# Film thickness of easiest crystal nucleation

## Statement

An amorphous film of thickness $h$ lies between two identical flat electrodes. A crystalline nucleus in it is a cylinder of radius $r$ that spans the film and touches both electrodes. The conventions are:

- $s>0$ is the energy per area of the crystal–amorphous side wall, taken as isotropic.
- $G$ is the face penalty per area of cross-section, summed over both faces: the crystal–electrode energy minus the amorphous–electrode energy it replaces.
- $g_v>0$ is the free energy released per volume crystallised.
- Elastic energy is left out, and $s$, $G$ and $g_v$ do not depend on $h$.

For $G>0$ define

$$h_c=\frac{G}{g_v},\qquad \varepsilon=\frac{h}{h_c}-1,\qquad W_0=\frac{\pi G s^2}{g_v^2}.$$

For $h>h_c$ the nucleation barrier and the critical radius are

$$W=\frac{\pi h^2s^2}{h g_v-G}=W_0\left(\varepsilon+2+\frac1\varepsilon\right),\qquad r^*=\frac{hs}{hg_v-G}=\frac{s}{g_v}\left(1+\frac1\varepsilon\right).$$

The barrier diverges as $h\to h_c$ from above and is least at

$$h_{\min}=2h_c=\frac{2G}{g_v},\qquad W_{\min}=4W_0=\frac{4\pi Gs^2}{g_v^2},\qquad r^*_{\min}=\frac{2s}{g_v}.$$

For $h\le h_c$ the energy rises with $r$ without limit, so no spanning nucleus becomes stable. For $G\le0$ the barrier rises with $h$ throughout, and there is no thickness of easiest nucleation at $h>0$.

## Dimensional analysis

Energy and length alone leave three dimensionless groups among $W,h,s,G,g_v$. The cylinder allows a finer count, because lengths in the film plane and along its normal can be rescaled separately. With units $E$ (energy), $X$ (in-plane length) and $Z$ (normal length),

$$[h]=Z,\quad [s]=\frac{E}{XZ},\quad [G]=\frac{E}{X^2},\quad [g_v]=\frac{E}{X^2Z},\quad [W]=E.$$

Five quantities with three independent units leave two groups, $hg_v/G$ and $Wg_v^2/(Gs^2)$. Hence $W=(Gs^2/g_v^2)\,f(hg_v/G)$. The side energy therefore sets the height of the barrier, through $s^2$, and cannot shift the thickness of its minimum.

## Regimes and crossovers

The local exponents, each taken with the other parameters fixed, are

| Parameter $p$ | $\partial\ln W/\partial\ln p$ | Value at $h=2h_c$ | Limit $\varepsilon\to\infty$ |
|---|---|---|---|
| $h$ | $1-1/\varepsilon$ | $0$ | $1$ |
| $G$ | $1/\varepsilon$ | $1$ | $0$ |
| $g_v$ | $-1-1/\varepsilon$ | $-2$ | $-1$ |
| $s$ | $2$ | $2$ | $2$ |

The face penalty enters the first three through the term $1/\varepsilon$. This term reaches 1 at $\varepsilon=1$, which defines one common crossover, $hg_v=2G$.

**Thickness.** Near the threshold and far above it,

$$W=\frac{W_0}{\varepsilon}\left(1+2\varepsilon+\varepsilon^2\right)\quad(\varepsilon\ll1),\qquad
W=\frac{\pi s^2h}{g_v}\left(1+\frac{h_c}{h}+\dots\right)\quad(h\gg h_c).$$

With their leading corrections these are the thin form $W_0(2+1/\varepsilon)$ and the thick form $W_0(2+\varepsilon)$. They cross at $\varepsilon=1$, where both give $3W_0$ instead of $4W_0$. The fraction of $W$ they omit is $\varepsilon^2/(1+\varepsilon)^2$ and $1/(1+\varepsilon)^2$, respectively.

**Face penalty.** At fixed $h$ and small $G$, $W=(\pi hs^2/g_v)\,[1+G/(hg_v)+\dots]$. As $G$ approaches $hg_v$ the barrier diverges as $\pi h^2s^2/(hg_v-G)$. The crossover is $G=hg_v/2$.

**Driving force.** At fixed $h$ the formula reads $W=\pi hs^2/(g_v-G/h)$. It diverges at $g_v=G/h$. For large $g_v$ it becomes $(\pi hs^2/g_v)\,[1+G/(hg_v)+\dots]$, with the crossover at $g_v=2G/h$.

**Side energy.** Within the spanning shape $W\propto s^2$ at every $s$. A crossover in $s$ appears when a second shape competes.

### Competition with a cap on one electrode

Let the competitor be a spherical cap on one electrode, whose face carries the penalty $G/2$. Put $u=G/(2s)$ with $0<u<1$. Its barrier and height are

$$W_{\rm cap}=\frac{4\pi s^3}{3g_v^2}\,(2+3u-u^3),\qquad h_{\rm fit}=\frac{2s(1+u)}{g_v}=h_c\left(1+\frac1u\right).$$

The critical cap fits into the film for $h\ge h_{\rm fit}$. Since $u<1$, $h_{\rm fit}>2h_c$: at the thickness of easiest spanning nucleation the critical cap does not fit.

- For $G<s$ the spanning nucleus keeps the lower barrier up to
$$h_\times=h_c\left(1+\frac{q+\sqrt{q^2-4}}2\right),\qquad q=\frac4{3u}-\frac{2u^2}3 .$$
For $G\ll s$ this is $h_\times=\dfrac{8s}{3g_v}+\dfrac{G}{g_v}-\dfrac{3G^2}{8sg_v}+\dots$
- For $s\le G<2s$ the cap has a barrier no higher than the spanning one as soon as it fits.
- The constant cap barrier falls below $4W_0$ when $u^3+3u-2>0$, that is, for $G/s$ above 1.19. The minimum at $2h_c$ is then a local one in the comparison of the two shapes.

For large $s$ at fixed $G$, $W_{\rm cap}=8\pi s^3/(3g_v^2)+2\pi Gs^2/g_v^2+\dots$ grows as $s^3$, against $s^2$ for the spanning nucleus.

### Thermal width of the minimum

At temperature $T$ let $\tau=k_BT/W_0$. The factor $e^{-W/k_BT}$ falls to $1/e$ of its largest value for spanning nuclei at

$$h_\pm=h_c\left(1+e^{\pm2y}\right),\qquad y=\operatorname{arsinh}\frac{\sqrt\tau}2 .$$

For $\tau\ll1$, $h_\pm=h_c(2\pm\sqrt\tau+\tau/2+\dots)$. For $\tau\gg1$, $h_+=h_c(\tau+3+\dots)$ and $h_-=h_c(1+1/\tau+\dots)$. The crossover from a narrow to a broad window lies at $\tau\sim1$.

## Numbers for a ZrO₂ capacitor film between TiN electrodes

The model capacitor has an amorphous ZrO₂ film between identical TiN electrodes. Its parameters are assumed: $s=$ 0.05 J m⁻², $G=$ 0.04 J m⁻² and $g_v=$ 5 × 10⁷ J m⁻³. The results below belong to this model. The anneal is at 700 K.

The threshold is $h_c=$ 0.800 nm, and nucleation is easiest at $2h_c=$ 1.60 nm. The least barrier is 3.14 eV, or 52.0 $k_BT$.

The barrier of the spanning nucleus climbs steeply on the thin side of its minimum and much more gently on the thick side. It is plotted against $h$ together with the thin and thick forms, with $s$, $G$ and $g_v$ held at their assumed values. The two forms cross at $2h_c$, below the minimum of the full barrier, and each approaches the full curve on its own side.

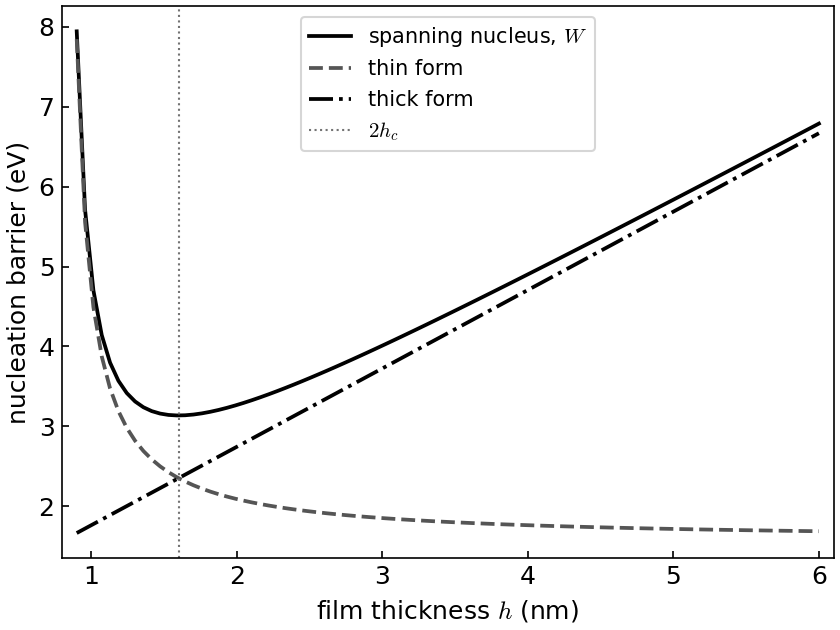

| $h$ (nm) | $\varepsilon$ | $r^*$ (nm) | $W$ (eV) | Thin form (eV) | Thick form (eV) |
|---|---|---|---|---|---|
| 1 | 0.250 | 5 | 4.90 | 4.71 | 1.76 |
| 1.60 | 1 | 2 | 3.14 | 2.35 | 2.35 |
| 5 | 5.25 | 1.19 | 5.84 | 1.72 | 5.69 |

The ratio $u$ is 0.400, so $G<s$. The critical cap fits from 2.80 nm, and its barrier of 4.10 eV becomes the lower one above $h_\times=$ 3.10 nm. The 5 nm film lies beyond this crossover: of the two shapes, the cap has the lower barrier there.

For the 5 nm film, the spanning barrier diverges at a driving force of 8.00 × 10⁶ J m⁻³, and the crossover lies at 1.60 × 10⁷ J m⁻³. The assumed $g_v$ is above both.

With $\tau=$ 0.0769, the thermal window runs from 1.41 nm to 1.85 nm. It ends below the thickness at which the critical cap fits.

## Proofs

**Barrier.** The cylinder has side area $2\pi rh$, cross-section $\pi r^2$ and volume $\pi r^2h$. Its formation energy is

$$\Delta(r)=2\pi rhs-\pi r^2(hg_v-G).$$

If $hg_v\le G$, both contributions are non-negative and $\Delta$ rises with $r$. If $hg_v>G$, $\Delta$ is a downward parabola in $r$. Setting $\Delta'(r)=2\pi hs-2\pi r(hg_v-G)$ to zero gives $r^*$, and $\Delta(r^*)=\pi hs\,r^*$ gives $W$.

**Minimum.** Substituting $h=h_c(1+\varepsilon)$ gives $W=W_0(1+\varepsilon)^2/\varepsilon$, which is the stated sum. Since

$$\varepsilon+\frac1\varepsilon-2=\left(\sqrt\varepsilon-\frac1{\sqrt\varepsilon}\right)^2\ge0,$$

the barrier is at least $4W_0$, with equality at $\varepsilon=1$. The sum is unchanged by $\varepsilon\to1/\varepsilon$, so two thicknesses with $(h-h_c)(h'-h_c)=h_c^2$ share one barrier.

**Sign of $G$.** Differentiation gives

$$\frac{dW}{dh}=\frac{\pi s^2h\,(hg_v-2G)}{(hg_v-G)^2}.$$

For $G\le0$ and $h>0$ this is positive. For $G=0$ the barrier is $\pi hs^2/g_v$. For $G<0$ it starts as $\pi h^2s^2/|G|$ and turns linear in $h$ beyond the crossover $h\sim|G|/g_v$.

**Cap.** Let the cap have radius $R$ and contact angle $\theta$ measured through the crystal, with $c=\cos\theta$. Its energy is

$$\Delta_{\rm cap}=2\pi R^2s(1-c)+\pi R^2us(1-c^2)-\frac{\pi R^3g_v}3(2-3c+c^3).$$

It is stationary in $R$ and $c$ at $R=2s/g_v$, $c=-u$. Inserting these values gives $W_{\rm cap}$, and the height $R(1-c)$ gives $h_{\rm fit}$.

**Crossover of shapes.** In units of $W_0$ the cap barrier is $q+2$. At $h_{\rm fit}$, where $\varepsilon=1/u$, the spanning barrier is $u+2+1/u$. The difference, cap minus spanning, is

$$q-u-\frac1u=\frac{(1+u)^2(1-2u)}{3u},$$

which is positive for $u<1/2$, that is, $G<s$. Above $h_{\rm fit}$ the spanning barrier rises while the cap barrier stays constant. For $G<s$ they therefore meet once, at the larger root of $\varepsilon+1/\varepsilon=q$, which is $h_\times$. For $G\ge s$ the cap barrier is no higher from $h_{\rm fit}$ onward. The condition $q+2<4$ gives $u^3+3u-2>0$.

**Thermal width.** The $1/e$ condition is $W-4W_0=k_BT$, or $\varepsilon+1/\varepsilon-2=\tau$. With $\varepsilon=e^{2y}$ the left side is $4\sinh^2y$, which gives $h_\pm$. Expanding the two roots for small and large $\tau$ gives the stated limits.